# Anneal times from real nuclei alone: the usable range

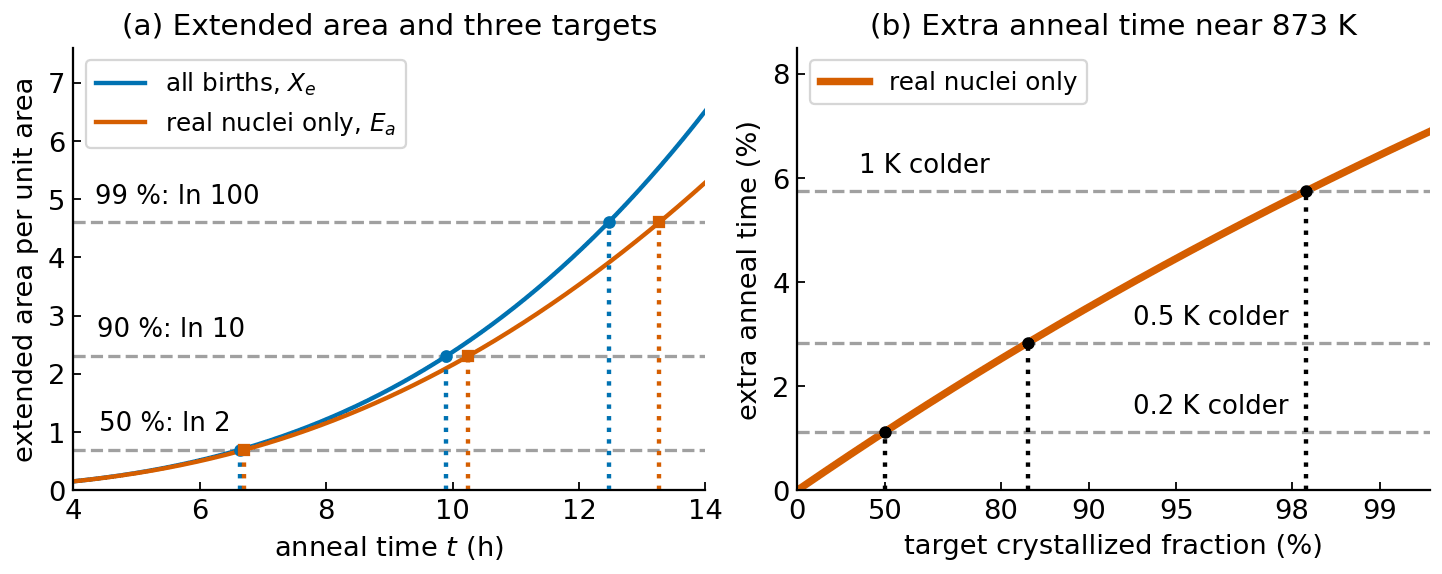

The figure models an amorphous silicon film crystallizing near 873 K, with steady random nucleation and disc-shaped grains growing at constant speed. The rates are representative, not fitted to a particular film. The crystallized fraction is $X=1-e^{-X_e}$, where $X_e$ is the summed area of freely growing discs per unit film area, including discs from imagined births in material already crystalline. The simple formula replaces $X_e$ by $E_a$, which counts only nuclei that really form.

**1. How much furnace time does the simple formula waste at a 99 % target?**

In panel (a), follow the top dashed line to its two markers and drop to the time axis. The feet lie near 12.5 h and 13.3 h, so the waste is 0.8 h, or $0.8/12.5\approx6.4\,\%$. The curve in panel (b) has this height above its 99 % tick. The error is always on the long side: $E_a$ is the smaller sum, so it reaches any target later.

**2. Up to what target is the formula good enough?**

Take as the criterion that its extra time should not exceed the delay caused by a furnace running slightly cold. The dashed lines in panel (b) give that delay, using rough activation energies of 5 eV for nucleation and 3 eV for growth. For an offset of 0.2 K, the formula passes up to a target of 50 %. For 1 K, it passes to just above 98 %.

Now read the limit for 0.5 K from the foot of the middle dotted line. Halving the tolerance from 1 K to 0.5 K has raised the amorphous residue at the limit about ninefold. The axis explains this: equal distances along it mean equal factors in the residue. Since the curve is nearly straight, halving the allowed delay roughly halves the distance from the origin, and the residue changes exponentially with that distance.

These limits cover the counting error only. If nucleation instead builds up as $1-e^{-t/2\,\mathrm{h}}$, the true 90 % point moves from 9.9 h to 11.5 h, a much larger shift than the one between the two curves.

**3. Another film nucleates eight times faster, with the same growth speed and activation energies. Do the limits move?**

No. All times scale with $t_c=(3/\pi IG^2)^{1/3}$, where $I$ is the nucleation rate per unit area and $G$ the growth speed. An eightfold $I$ halves $t_c$. Both curves in panel (a) are compressed towards $t=0$ by the same factor, and the 0.8 h gap becomes 0.4 h. The ratio of the two anneal times at each target is unchanged, so the curve in panel (b) stays where it is. The dashed lines stay too, because they depend only on temperature and activation energies. The range in question 2 therefore belongs to the model, whatever its constant rates.

**4. Can a schedule already computed with the simple formula be repaired by hand?**

Yes, using the initial slope in panel (b). Let $u=t/t_c$ and let $L=\ln[1/(1-X)]$ for the target fraction $X$. The correct condition is $u^3=L$. For small $u$, the real-nuclei sum is

$$E_a\approx u^3-\frac{u^6}{20}.$$

Setting this equal to $L$ gives $u^3\approx L+L^2/20$. Taking the cube root,

$$\frac{t_{\text{simple}}}{t_{\text{true}}}\approx1+\frac{L}{60}.$$

The horizontal position in panel (b) is proportional to $L$, so this rule is a straight line through the origin. It predicts an excess of 3.8 % at the 90 % target and 7.7 % at 99 %. Compare these values with the curve: it bends below the line, and the discrepancy is much larger at the second target.

Even there the repair is useful. Dividing 13.3 h by 1.077 gives 12.35 h, against the true 12.5 h. The remaining error is about 1 %, comparable to the lowest dashed line. One division has thus brought a 99 % schedule from worse than a 1 K offset to roughly a 0.2 K offset. The sign has changed, however: the repaired anneal is slightly too short, so a strict limit on amorphous residue calls for a small margin or for $X_e$ itself.